# Oscillating tails of frustration-stabilised skyrmions

**The result under comment.** A film has a unit magnetisation direction $\mathbf m(x,y)$ and the energy per area

$$w=-\frac{I_1}{2}(\nabla\mathbf m)^2+\frac{I_2}{2}(\nabla^2\mathbf m)^2-h\,m_z,\qquad I_1,I_2,h>0 .$$

Its spiral has $q_0^2=I_1/(2I_2)$ and saturates at $h_s=I_1^2/(4I_2)$. For $h>h_s$ a skyrmion tail obeys $I_2k^4-I_1k^2+h=0$ with complex $k$. The profile is a damped oscillation, the interaction at fixed helicities alternates in sign, the helicity is free, and vorticities $+1$ and $-1$ are degenerate.

## Comment 1. On the premises

The squares are sums over spin components $a$ and spatial directions $i$: $(\nabla\mathbf m)^2=\sum_{i,a}(\partial_i m_a)^2$ and $(\nabla^2\mathbf m)^2=\sum_a(\nabla^2m_a)^2$. The energy contains no Dzyaloshinskii–Moriya, anisotropy or dipolar term. The vector $\mathbf m$ points along the magnetic moment, and the field points along $+z$.

## Comment 2. On the signs of $I_1$ and $I_2$

Take classical moments $\mu$ on a triangular lattice of spacing $a$, with area per site $A=\sqrt3a^2/2$. Count each bond once, with energy $-J_n\,\mathbf m_i\cdot\mathbf m_j$ for the $n$-th shell, so that $J_n>0$ favours parallel moments. Since $-\mathbf m_i\cdot\mathbf m_j=-1+\frac12|\mathbf m_i-\mathbf m_j|^2$, a Fourier component $\mathbf m_{\mathbf q}$ costs, per site and relative to parallel moments,

$$\frac12\sum_nJ_n\sum_{\boldsymbol\delta\in n}(1-\cos\mathbf q\cdot\boldsymbol\delta)\,|\mathbf m_{\mathbf q}|^2 .$$

Each of the first three shells has six vectors of length $d_n$, at angular steps of $\pi/3$. For them $\sum(\mathbf q\cdot\boldsymbol\delta)^2=3q^2d_n^2$ and $\sum(\mathbf q\cdot\boldsymbol\delta)^4=\frac94q^4d_n^4$, whatever the direction of $\mathbf q$. To fourth order in $q$,

$$\sum_{\boldsymbol\delta\in n}(1-\cos\mathbf q\cdot\boldsymbol\delta)=\frac32q^2d_n^2-\frac3{32}q^4d_n^4 .$$

The continuum energy of the same component is $\frac12(-I_1q^2+I_2q^4)|\mathbf m_{\mathbf q}|^2$ per area. With $d_n^2=a^2,\,3a^2,\,4a^2$, division by $A$ and comparison give

$$I_1=-\sqrt3\,(J_1+3J_2+4J_3),\qquad I_2=-\frac{\sqrt3}{16}a^2\,(J_1+9J_2+16J_3),\qquad h=\frac{\mu B}{A}.$$

Negative $J_2$ and $J_3$ can therefore make both $I_1$ and $I_2$ positive although $J_1>0$. This is the frustration: the nearest-neighbour bonds favour parallel moments and the further ones oppose them.

## Comment 3. On "the spiral saturates at $h_s$"

Completing the square gives

$$I_2q^4-I_1q^2=I_2(q^2-q_0^2)^2-h_s,\qquad q_0^2=\frac{I_1}{2I_2},\quad h_s=\frac{I_1^2}{4I_2}.$$

Consider any texture in a periodic cell, and let $\mathbf M$ be its mean. Because $|\mathbf m|=1$ everywhere, the components with $\mathbf q\neq0$ satisfy $\sum|\mathbf m_{\mathbf q}|^2=1-M^2$. The mean energy density thus obeys

$$\langle w\rangle\ \ge\ -\frac{h_s}{2}(1-M^2)-hM .$$

For $h<h_s$ the right side is smallest at $M=h/h_s$. The cone $\mathbf m=(\sin\theta\cos q_0x,\ \sin\theta\sin q_0x,\ \cos\theta)$ with $\cos\theta=h/h_s$ attains this bound, if the cell holds a whole number of its periods. The spiral is therefore a ground state, and its cone closes at $h=h_s$.

For $h>h_s$ the right side decreases over the whole interval $0\le M\le1$, so the minimum is the uniform state $M=1$. A skyrmion above $h_s$ thus has a higher energy than the uniform state. If it is stable, it is so against small changes.

## Comment 4. On "frustration-stabilised"

Let a localised skyrmion be given, and stretch it to $\mathbf m(\mathbf r/\lambda)$. Relative to the uniform state, its energy in two dimensions becomes

$$E(\lambda)=E_2+\frac{E_4}{\lambda^2}+\lambda^2E_Z ,$$

where $E_2$ comes from $I_1$, $E_4>0$ from $I_2$, and $E_Z>0$ from the field. Stationarity at $\lambda=1$ requires $E_4=E_Z$. The second derivative there is $6E_4+2E_Z>0$, so the size sits at a minimum with respect to stretching. Without $I_2$ the condition would read $E_Z=0$, which a skyrmion cannot meet. The fourth-order term therefore prevents collapse under the field.

This argument fixes the size of a stationary skyrmion but does not prove that one exists. The existence of a smooth, localised, stationary skyrmion is a premise below.

## Comment 5. On free helicity and degenerate vorticity

Write the axially symmetric skyrmion in polar coordinates $(r,\varphi)$ as

$$\mathbf m=\big(\sin\Theta\cos(\nu\varphi+\eta),\ \sin\Theta\sin(\nu\varphi+\eta),\ \cos\Theta\big),\qquad \Theta(0)=\pi,\quad\Theta(\infty)=0,$$

with vorticity $\nu=\pm1$ and helicity $\eta$. Two operations on the spin components, with the coordinates left alone, preserve every term of $w$:

- A rotation of $(m_x,m_y)$ by a constant angle changes $\eta$ by that angle. The energy is thus independent of $\eta$.
- The reflection $m_y\to-m_y$ sends $(\nu,\eta)$ to $(-\nu,-\eta)$. The two vorticities thus have equal energy and share the same $\Theta(r)$.

The topological charge distinguishes them. From $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\nu\sin\Theta\,\Theta'/r$,

$$N=\frac1{4\pi}\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r=\frac\nu2\big[-\cos\Theta\big]_0^\infty=-\nu .$$

## Comment 6. On the linear equation

Far from the core let $\mathbf n=(m_x,m_y)$ be small. Then $m_z=1-\frac12n^2+O(n^4)$, so the derivatives of $m_z$ enter $w$ at fourth order in $\mathbf n$. The field term, in contrast, contributes at second order:

$$w+h=\frac12\left[-I_1(\nabla\mathbf n)^2+I_2(\nabla^2\mathbf n)^2+h\,n^2\right]+O(n^4).$$

Variation, with one integration by parts in the first term and two in the second, gives

$$\mathcal L\,\mathbf n=0,\qquad \mathcal L=I_2\nabla^4+I_1\nabla^2+h .$$

A factor $e^{ikx}$ turns this into $I_2k^4-I_1k^2+h=0$.

## Comment 7. On "complex $k$"

Put $s=\sqrt{h/h_s}>1$. The quadratic equation for $k^2$ has the roots

$$k^2=q_0^2\left(1\pm i\sqrt{s^2-1}\right).$$

Take the upper sign and $k=Q+i\kappa$ with $Q,\kappa>0$. The real part of $k^2$ gives $Q^2-\kappa^2=q_0^2$, and its modulus gives $Q^2+\kappa^2=q_0^2s$. Hence

$$Q=q_0\sqrt{\frac{s+1}2},\qquad \kappa=q_0\sqrt{\frac{s-1}2}.$$

As $h$ falls to $h_s$, the decay length $1/\kappa$ diverges and $Q$ tends to $q_0$. For every $h>h_s$ one has $Q>q_0$, so the tail oscillates with a shorter wavelength than the spiral period $2\pi/q_0$.

## Comment 8. On plane waves versus a round tail

A skyrmion tail is a vortex field and not a plane wave. Combine the components into $\psi=m_x+im_y=e^{i(\nu\varphi+\eta)}f(r)$ with $f=\sin\Theta$ real, and set $p=-ik=\kappa-iQ$. Since $p^2=-k^2$,

$$\mathcal L=I_2(\nabla^2-p^2)(\nabla^2-p^{*2}).$$

For $\nu^2=1$ the modified Bessel function $K_1$ satisfies $\nabla^2[e^{i\nu\varphi}K_1(pr)]=p^2e^{i\nu\varphi}K_1(pr)$. The fourth-order radial equation has two decaying solutions, $K_1(pr)$ and $K_1(p^*r)$. The other two, modified Bessel functions of the first kind, grow. The real decaying tail is therefore

$$f(r)=\mathrm{Im}\,[C\,K_1(pr)],$$

with a complex constant $C$ that the nonlinear core determines; $C\ne0$ is assumed. Let $\chi=\arctan(Q/\kappa)$, so that $p=|p|e^{-i\chi}$. The large-argument form of $K_1$ gives

$$f(r)\simeq|C|\sqrt{\frac{\pi}{2|p|r}}\;e^{-\kappa r}\sin\!\left(Qr+\frac\chi2+\arg C\right).$$

The in-plane component thus reverses at radial steps of $\pi/Q$. Because $m_z=1-\frac12f^2$ to second order, $m_z$ shows rings with the same spacing $\pi/Q$, and their envelope decays at the rate $2\kappa$.

## Comment 9. On how two tails produce an energy

Place two skyrmions at a large distance $R$ and hold their positions and helicities. Assume that each has no other soft mode. Let $E_{\rm int}$ be the pair's energy minus the two separate energies, to leading order in $e^{-\kappa R}$.

Draw the line $\Gamma$ midway between them, and call the half-plane around skyrmion 1 $H_1$. For two tail fields, integration by parts gives

$$\int_{H_1}\!\left[-I_1\nabla\mathbf u\!:\!\nabla\mathbf v+I_2\nabla^2\mathbf u\cdot\nabla^2\mathbf v+h\,\mathbf u\cdot\mathbf v\right]d^2r=\int_{H_1}\!\mathbf v\cdot\mathcal L\mathbf u\,d^2r+P[\mathbf u,\mathbf v],$$

$$P[\mathbf u,\mathbf v]=\int_\Gamma\left[-I_1\mathbf v\cdot\partial_n\mathbf u+I_2\left(\nabla^2\mathbf u\cdot\partial_n\mathbf v-\mathbf v\cdot\partial_n\nabla^2\mathbf u\right)\right]d\ell ,$$

where $\partial_n$ points out of $H_1$.

In $H_1$ the pair is skyrmion 1 perturbed by the tail $\mathbf n_2$. Skyrmion 1 is stationary, so the first-order change is the boundary term $P[\mathbf n_1,\mathbf n_2]$. The second-order change is the energy that the tail of skyrmion 2 has in $H_1$ anyway, and it cancels on subtraction. What remains, including the relaxation of the superposed fields, is of order $e^{-2\kappa R}$ up to powers of $R$. In the other half-plane the roles are exchanged and the normal is reversed. Hence

$$E_{\rm int}=P[\mathbf n_1,\mathbf n_2]-P[\mathbf n_2,\mathbf n_1].$$

Now replace the core of skyrmion 1 by a point source $\mathbf s_1$ whose linear field, $\mathcal L\mathbf n_1=\mathbf s_1$, has the same tail. The left side of the integration by parts is symmetric in $\mathbf u$ and $\mathbf v$, and $\mathcal L\mathbf n_2=0$ in $H_1$. Equating its two forms gives

$$E_{\rm int}=-\int\mathbf s_1\cdot\mathbf n_2\,d^2r .$$

## Comment 10. On "sign-alternating interaction"

The response to a point source follows from partial fractions of $1/[(k^2+p^2)(k^2+p^{*2})]$, with $k$ here the real Fourier variable, and from the transform $K_0(pr)/(2\pi)$ of $1/(k^2+p^2)$:

$$\mathcal LG=\delta(\mathbf r),\qquad G(r)=\frac{\mathrm{Im}\,K_0(pr)}{4\pi I_2\kappa Q}.$$

Let $D_\nu=\partial_x+i\nu\partial_y$, so that $D_\nu F(r)=e^{i\nu\varphi}F'(r)$. With $K_0'=-K_1$, the tail of Comment 8 is

$$\psi=e^{i\eta}D_\nu\,\mathrm{Im}\,[\mathcal A\,K_0(pr)],\qquad \mathcal A=-C/p .$$

Away from the origin $\nabla^2K_0(pr)=p^2K_0(pr)$. Since $\mathrm{Im}\,p^2\ne0$, real numbers $\alpha,\beta$ exist with $\alpha+\beta p^2=\mathcal A$. The source of the tail is then $4\pi I_2\kappa Q\,e^{i\eta}D_\nu(\alpha+\beta\nabla^2)\delta(\mathbf r)$.

Insert this into $E_{\rm int}=-\mathrm{Re}\int s_1^*\psi_2\,d^2r$, where $s_1$ is the complex form of $\mathbf s_1$. Moving the single derivative $D_{\nu_1}^*$ onto $\psi_2$ reverses the sign, and $\alpha_1+\beta_1\nabla^2$ acts as the factor $\mathcal A_1$ inside the imaginary part:

$$E_{\rm int}=4\pi I_2\kappa Q\ \mathrm{Re}\left\{e^{i(\eta_2-\eta_1)}D_{\nu_1}^*D_{\nu_2}\,\mathrm{Im}\,[\mathcal A_1\mathcal A_2K_0(pR)]\right\}.$$

*Equal vorticities.* Here $D_\nu^*D_\nu=\nabla^2$, which supplies $p^2$, and $p^2\mathcal A_1\mathcal A_2=C_1C_2$:

$$E_{\rm int}=4\pi I_2\kappa Q\,\cos(\eta_2-\eta_1)\ \mathrm{Im}\,[C_1C_2K_0(pR)].$$

*Opposite vorticities.* Here $D_{\nu_1}^*=D_{\nu_2}$, and $D_\nu^2K_0(pR)=e^{2i\nu\Phi}p^2K_2(pR)$, with $\Phi$ the polar angle of the line joining the centres:

$$E_{\rm int}=4\pi I_2\kappa Q\,\cos(\eta_2-\eta_1+2\nu_2\Phi)\ \mathrm{Im}\,[C_1C_2K_2(pR)].$$

For large $R$ both imaginary parts approach

$$|C_1C_2|\sqrt{\frac{\pi}{2|p|R}}\;e^{-\kappa R}\sin\!\left(QR+\frac\chi2+\arg C_1C_2\right).$$

At fixed helicities and fixed $\Phi$, with a nonzero cosine, the interaction energy therefore changes sign at steps of $\pi/Q$ in $R$. If the helicities may relax, the cosine goes to $+1$ or $-1$, whichever makes the energy negative. The alternation then appears as a jump of the preferred relative helicity by $\pi$ at each zero.

## Comment 11. On the size of the effect in a model film

Take a model of the magnetic layer in Pd/Fe/Ir(111): the triangular lattice of Comment 2, with the energy truncated at fourth order in $q$. All its parameters are assumed: spacing $a$ = 0.27 nm, moment $\mu$ = 3 $\mu_B$ per site, $J_1$ = 10 meV, and negative further couplings with $|J_2|$ = 1 meV and $|J_3|$ = 2 meV. The results belong to this model.

The formulas of Comment 2 give $I_1$ = 1.73 meV and $I_2$ = 0.245 meV nm². The spiral period is $2\pi/q_0$ = 3.34 nm, and saturation occurs at $B_s=h_sA/\mu$ = 1.11 T.

An applied field of 1.5 T exceeds $B_s$, with $h/h_s$ = 1.35. Comment 7 then gives:

| Quantity | Value |
|---|---|
| $Q$ | 1.96 nm⁻¹ |
| $\kappa$ | 0.532 nm⁻¹ |
| decay length $1/\kappa$ | 1.88 nm |
| spacing of sign changes $\pi/Q$ | 1.61 nm |
| envelope factor $e^{-\pi\kappa/Q}$ per sign change | 0.425 |

In this model the in-plane tail reverses every 1.61 nm. If two skyrmions with fixed helicities are moved apart by that distance along the line joining them, the large-$R$ form of $\sqrt R\,E_{\rm int}$ is multiplied by −0.425. Neither number depends on the core constant $C$.

The decay length falls steeply as the field rises above saturation, whereas the spacing of sign changes shrinks only slightly and stays below half the spiral period. The curves show $1/\kappa$ and $\pi/Q$ against the applied field $B$, with $a$ = 0.27 nm, $\mu$ = 3 $\mu_B$, $J_1$ = 10 meV, $|J_2|$ = 1 meV and $|J_3|$ = 2 meV held fixed; the vertical line marks the field of the table, 1.5 T.

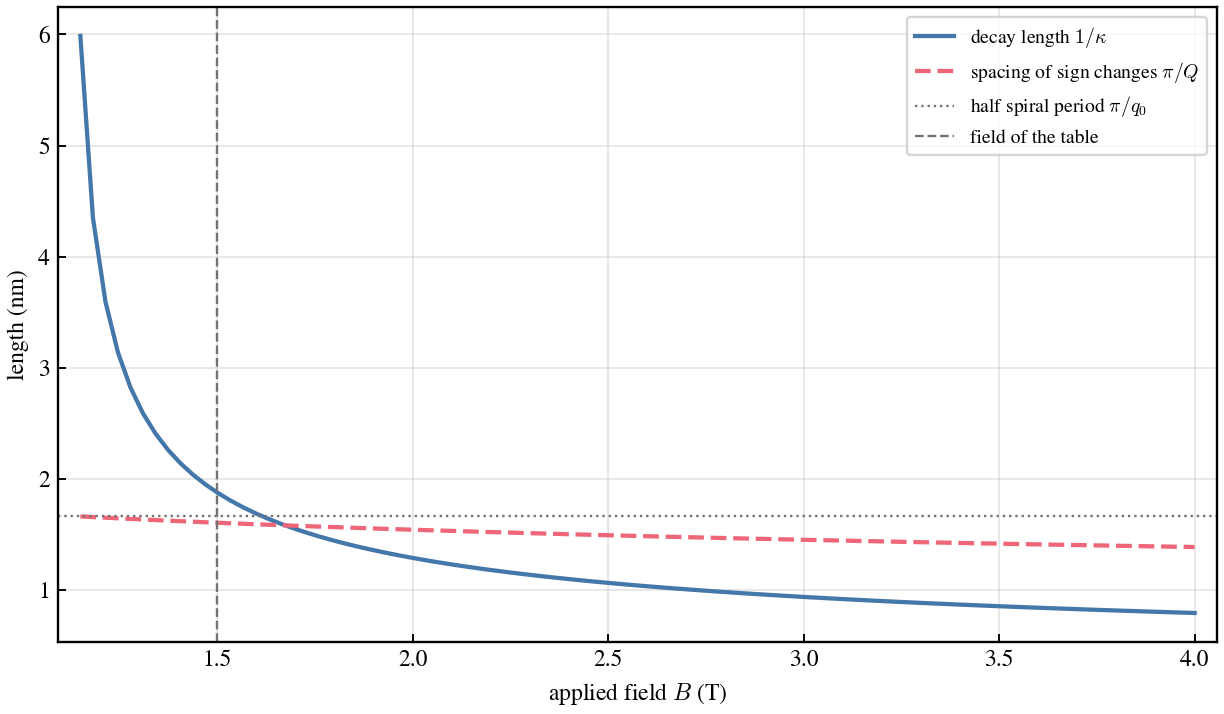

